\section*{Question: how deep is the focus of a two-grating EUV interferometer?}

Two transmission gratings on silicon nitride membranes stand one behind the other in undulator radiation of wavelength 13.5 nm. The first grating, the splitter, has period $P=$ 80 nm and sends light into its two first orders. The second, the recombiner, has period $P/2$ and turns these two beams back towards each other, so that they interfere in the resist on a wafer.

The splitter window is 0.2 mm wide, and the gap between the gratings is 2 mm. For the source I assume a half-angle of 0.1 mrad, and for the spectrum an assumed relative half-width of 2\,\%.

Which period is printed, and does it change with the wavelength? How closely must the gap between recombiner and wafer match the gap between the gratings if the fringe contrast is to stay at 0.8 or above?

\section*{Answer}

The printed period is $P/2$ for every wavelength shorter than $P$. With a source of half-angle $a$ and a gap mismatch $d$, the contrast is
\begin{equation}
V=\left|\frac{\sin u}{u}\right|,\qquad u=\frac{4\pi}{\lambda}\,a\,d\,\tan\theta,\qquad \sin\theta=\frac{\lambda}{P}.
\label{eq:result}
\end{equation}

\textbf{Conventions and premises.} The gratings and the wafer are parallel planes in vacuum. The $z$ axis is their normal, and the grating lines run along $y$. The electric field also points along $y$, so a single component $E$ describes the light and the intensity is $I=|E|^2$. A plane wave is $e^{i(qx+k_z z)}$ with time factor $e^{-i\omega t}$ and
\begin{equation}
k=\frac{2\pi}{\lambda},\qquad k_z(q)=\sqrt{k^2-q^2},\qquad G=\frac{2\pi}{P}.
\label{eq:conv}
\end{equation}

The splitter and recombiner are thin periodic screens with line profiles even about $x=0$. The response of each membrane is contained in the order amplitudes, which are taken as constant over the small range of source angles. The gap from splitter to recombiner is $D_1$, the gap from recombiner to wafer is $D_2$, and $d=D_2-D_1$. Contrast means
\begin{equation}
V=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}
\label{eq:contrast}
\end{equation}
with the extremes taken over $x$.

\subsection*{Problem 1: the printed period}

\emph{A plane wave falls on the splitter at normal incidence. One path takes order $+1$ at the splitter and $-1$ at the recombiner; the other takes $-1$ and then $+1$. Find the fringe pattern on the wafer.}

\textbf{Solution.} The splitter changes the transverse wave number by multiples of $G$, and the recombiner, with half the period, by multiples of $2G$. The two paths therefore run through
\begin{equation}
\text{path U: } 0\to +G\to -G,\qquad \text{path L: } 0\to -G\to +G .
\label{eq:paths}
\end{equation}
Between the gratings the beams travel at angles $\pm\theta$ to the normal, where $\sin\theta=G/k=\lambda/P$. They propagate if $\lambda<P$.

Even line profiles give orders $+1$ and $-1$ equal amplitudes at each grating, so both paths carry the same product $A$ of order amplitudes. Both also collect the same phase along $z$, because $k_z(G)=k_z(-G)$. On the wafer
\begin{equation}
E=A\,e^{ik_z(G)(D_1+D_2)}\left(e^{-iGx}+e^{iGx}\right),
\end{equation}
\begin{equation}
I=2|A|^2\left[1+\cos(2Gx)\right].
\label{eq:fringes}
\end{equation}
The period is $2\pi/(2G)=P/2$. Neither the period nor the position of the fringes contains $\lambda$, $D_1$ or $D_2$.

In a time-averaged exposure the intensities of different frequencies add. Each one contributes the same factor $1+\cos(2Gx)$, so the sum has contrast 1 for any spectrum that lies below $\lambda=P$. The condition $\lambda<P$ also means that the printed period $P/2$ exceeds $\lambda/2$.

\subsection*{Problem 2: keeping the other orders away}

\emph{The splitter window has width $w$. The recombiner plane is opaque except for two windows of width $w$ centred at $x=\pm D\tan\theta$, and $D_1=D_2=D$. Tracing rays at normal incidence, find a gap for which the two wanted beams alone reach the middle of the wafer.}

\textbf{Solution.} Order $n$ of the splitter leaves at the angle $\theta_n$ with $\sin\theta_n=n\lambda/P$, and its centre reaches the recombiner plane at $D\tan\theta_n$. Write $s=\sin\theta_n$, so that $\tan\theta_n=s/\sqrt{1-s^2}$. For $0\le s<1$ this function is convex, since
\begin{equation}
\frac{d^2}{ds^2}\,\frac{s}{\sqrt{1-s^2}}=\frac{3s}{(1-s^2)^{5/2}}\ge 0 .
\label{eq:convex}
\end{equation}
It vanishes at $s=0$, and therefore $\tan\theta_n\ge n\tan\theta$ for every propagating order $n\ge1$.

The zeroth order is centred $D\tan\theta$ away from each window, and the second and higher orders are centred at least that far from it on the outer side. Beams and windows have width $w$, so each window admits one order if
\begin{equation}
D\tan\theta>w .
\label{eq:sep}
\end{equation}

Next follow the light that leaves the window at $+D\tan\theta$. Its transverse wave number is $jG$ with $j$ odd, and its centre lands on the wafer at $D(\tan\theta+\tan\theta_j)$. For $j=-1$ this is $x=0$, the wanted beam. For $j\ge1$ it is at least $2D\tan\theta$. For $j\le-3$ the bound $\tan\theta_{|j|}\ge3\tan\theta$ puts it at $-2D\tan\theta$ or further out.

The other window gives the mirror image. Under condition (\ref{eq:sep}) all unwanted beams thus miss the strip $|x|<w/2$, where the two wanted beams overlap.

\subsection*{Problem 3: why the recombiner has half the period}

\emph{Tilt the incident wave by a small angle $\alpha$ in the $x$--$z$ plane. Let the recombiner have the general grating wave number $G+K$ with $0<K<k$. Find the phase difference between the two paths, and the choice of $K$ for which the plane of best focus is the same at every wavelength.}

\textbf{Solution.} Let $\kappa=k\sin\alpha$. The transverse wave numbers are now
\begin{equation}
\text{U: } \kappa\to\kappa+G\to\kappa-K,\qquad \text{L: } \kappa\to\kappa-G\to\kappa+K .
\end{equation}
The phase of L minus the phase of U on the wafer is
\begin{align}
\Phi={}&2Kx+D_1\left[k_z(\kappa-G)-k_z(\kappa+G)\right]\nonumber\\
&+D_2\left[k_z(\kappa+K)-k_z(\kappa-K)\right].
\label{eq:phigen}
\end{align}
At $\alpha=0$ both brackets vanish, so the period is $\pi/K$ at every wavelength for which the beams propagate. The wavelength enters through the tilt.

From $dk_z/dq=-q/k_z$, and with the exit angle $\varphi$ defined by $\sin\varphi=K/k$, the first order in $\alpha$ is
\begin{equation}
\Phi\simeq 2Kx+2k\alpha\left(D_1\tan\theta-D_2\tan\varphi\right).
\label{eq:philin}
\end{equation}
Fringes from different source directions coincide to this order when the parenthesis vanishes:
\begin{equation}
\frac{D_2}{D_1}=\frac{\tan\theta}{\tan\varphi}=\frac{G}{K}\sqrt{\frac{k^2-K^2}{k^2-G^2}}
=\frac{G}{K}\sqrt{1+\frac{G^2-K^2}{k^2-G^2}} .
\label{eq:focus}
\end{equation}
The right-hand side depends on $k$ unless $K=G$. With $K=G$ the recombiner has wave number $2G$, hence period $P/2$, and every wavelength has its focus at $D_2=D_1$.

For this choice the phase before any expansion is
\begin{equation}
\Phi=2Gx+d\left[k_z(\kappa+G)-k_z(\kappa-G)\right].
\label{eq:phifull}
\end{equation}
At $d=0$ it equals $2Gx$ for every $\alpha$ that leaves the beams propagating. At $d\neq0$ the first order in $\alpha$ gives, with $k\sin\theta=G$,
\begin{equation}
\Phi\simeq 2Gx-2k\alpha d\tan\theta=2G\left(x-\frac{\alpha d}{\cos\theta}\right).
\label{eq:shift}
\end{equation}
A tilt $\alpha$ thus displaces the fringes by $\alpha d/\cos\theta$ without changing their period.

\subsection*{Problem 4: contrast with an extended source}

\emph{The source is a set of mutually incoherent plane waves with equal intensity per unit angle for $-a\le\alpha\le a$. Find the contrast at mismatch $d$, at points that both paths reach from every source direction.}

\textbf{Solution.} Incoherent waves add in intensity. Let $I_0$ be the mean intensity over one fringe period. By (\ref{eq:shift})
\begin{equation}
I(x)=I_0\left[1+\frac{1}{2a}\int_{-a}^{a}\cos\left(2Gx-2k\alpha d\tan\theta\right)d\alpha\right].
\end{equation}
Substitute $\alpha=at$ and define $u=2k\,a\,d\tan\theta$. The part of the integrand odd in $t$ drops out, and
\begin{equation}
\frac12\int_{-1}^{1}\cos(2Gx-ut)\,dt=\frac{\sin u}{u}\cos(2Gx),
\end{equation}
\begin{equation}
I(x)=I_0\left[1+\frac{\sin u}{u}\cos(2Gx)\right].
\label{eq:image}
\end{equation}
The contrast is $|\sin u/u|$. Since $2k=4\pi/\lambda$, this is the formula in (\ref{eq:result}). Inserting $\tan\theta=\lambda/(P\cos\theta)$ gives the equivalent form
\begin{equation}
u=\frac{4\pi\,a\,d}{P\cos\theta}.
\label{eq:u2}
\end{equation}

The fringes vanish first at $|u|=\pi$. For $\pi<|u|<2\pi$ the factor $\sin u/u$ is negative, so the fringes return with bright and dark lines exchanged.

\subsection*{Problem 5: depth of focus and its change with wavelength}

\emph{The contrast must be at least $V_0$, with $0<V_0<1$. Find the allowed mismatch around $d=0$ and its dependence on wavelength.}

\textbf{Solution.} Between $u=0$ and $u=\pi$ the function $\sin u/u$ falls monotonically from 1 to 0. It therefore takes the value $V_0$ once there, at $u_0$:
\begin{equation}
\frac{\sin u_0}{u_0}=V_0,\qquad 0<u_0<\pi .
\label{eq:u0}
\end{equation}
With (\ref{eq:u2}) the allowed range around focus is $|d|\le d_0$, where
\begin{equation}
d_0=\frac{u_0P\cos\theta}{4\pi a}=\frac{u_0}{4\pi a}\sqrt{P^2-\lambda^2}.
\label{eq:d0}
\end{equation}
The full depth of focus is $2d_0$. It is inversely proportional to the source angle. Differentiating at fixed $P$, $a$ and $V_0$ gives
\begin{equation}
\frac{d\ln d_0}{d\ln\lambda}=-\frac{\lambda^2}{P^2-\lambda^2}=-\tan^2\theta .
\label{eq:sens}
\end{equation}
Longer waves have the smaller depth.

For a band of wavelengths the limit $d_0$ at the longest wavelength serves the whole band. Within it each wavelength has $\sin u/u\ge V_0$, and by (\ref{eq:image}) all the fringe patterns are in phase. The contrast of their sum is the intensity-weighted mean of $\sin u/u$, which is then also at least $V_0$.

\subsection*{Problem 6: the EUV interferometer}

\emph{Apply the results to the gratings, gap, source and spectrum of the question, with $V_0=$ 0.8.}

\textbf{Solution.} The printed period is $P/2=$ 40 nm. From $\sin\theta=\lambda/P$ the beams travel at $\theta=$ 9.72 degrees to the normal.

\emph{Separation of orders.} At the recombiner the first orders are displaced by $D\tan\theta=$ 342 $\mu$m. This exceeds the window width of 200 $\mu$m, so condition (\ref{eq:sep}) holds.

\emph{Depth of focus.} Equation (\ref{eq:u0}) gives $u_0=$ 1.131, and (\ref{eq:d0}) gives
\begin{equation}
d_0=\frac{u_0P\cos\theta}{4\pi a}=\text{71.0 }\mu\text{m}.
\end{equation}
The wafer may stand anywhere in a range of $2d_0=$ 142 $\mu$m centred on $D_2=D_1$. At the edge of this range, light from the edge of the source prints its fringes displaced by $ad_0/\cos\theta=$ 7.20 nm. The fringes vanish at $|d|=P\cos\theta/(4a)=$ 197 $\mu$m. These depths belong to the model source with its assumed half-angle.

How quickly is contrast lost away from focus, and how much does the source angle matter? The figure shows $V$ against $|d|$ for the assumed half-angle and for half and twice that value, with $\lambda=$ 13.5 nm and $P=$ 80 nm held fixed. Doubling the half-angle halves both the mismatch at which the contrast falls to $V_0=$ 0.8 and the one at which the fringes first vanish; beyond that point they return only with low contrast.

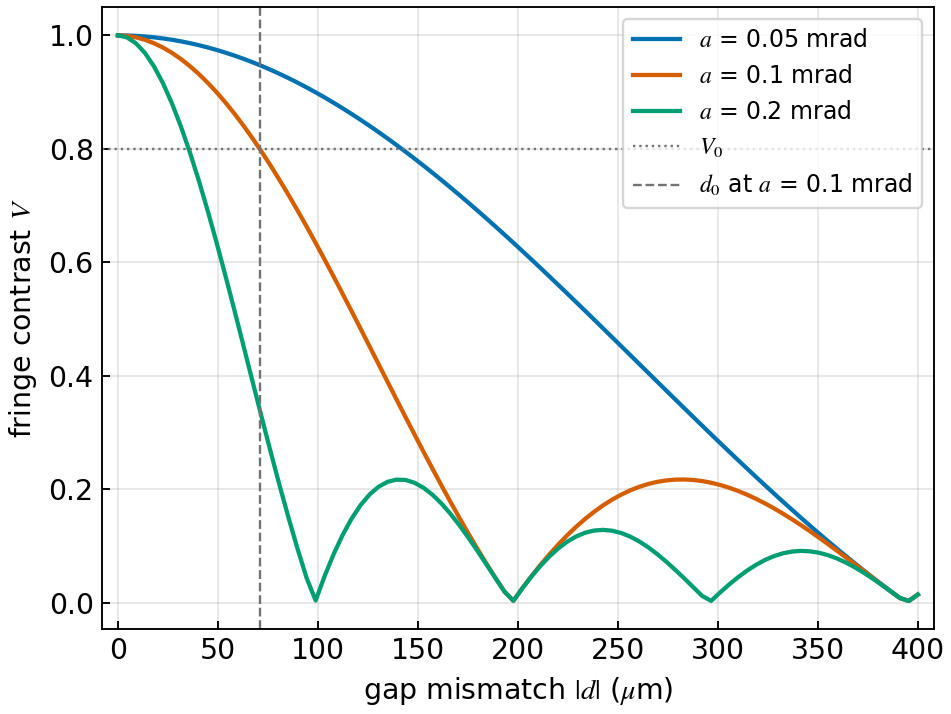

\emph{Printed field.} A mismatch $d$ moves the two wanted beams apart by $2|d|\tan\theta$ on the wafer. Traced at normal incidence, their common strip at $|d|=d_0$ is $w-2d_0\tan\theta=$ 176 $\mu$m wide. The unwanted beams come closest at $d=-d_0$. The nearest of them is then centred $(2D-d_0)\tan\theta=$ 673 $\mu$m from the axis, more than $w$, and so stays clear of the common strip.

\emph{Spectrum.} The assumed band runs from 13.23 nm to 13.77 nm. Every wavelength in it prints the same period with the same fringe position. The limit $d_0$ is 71.017 $\mu$m at the short end and 70.934 $\mu$m at the long end. By Problem 5 the second value keeps the contrast of the whole band at or above 0.8.

The gap between recombiner and wafer must therefore match the gap between the gratings to within $\pm$70.9 $\mu$m, and the printed period is 40 nm across the band.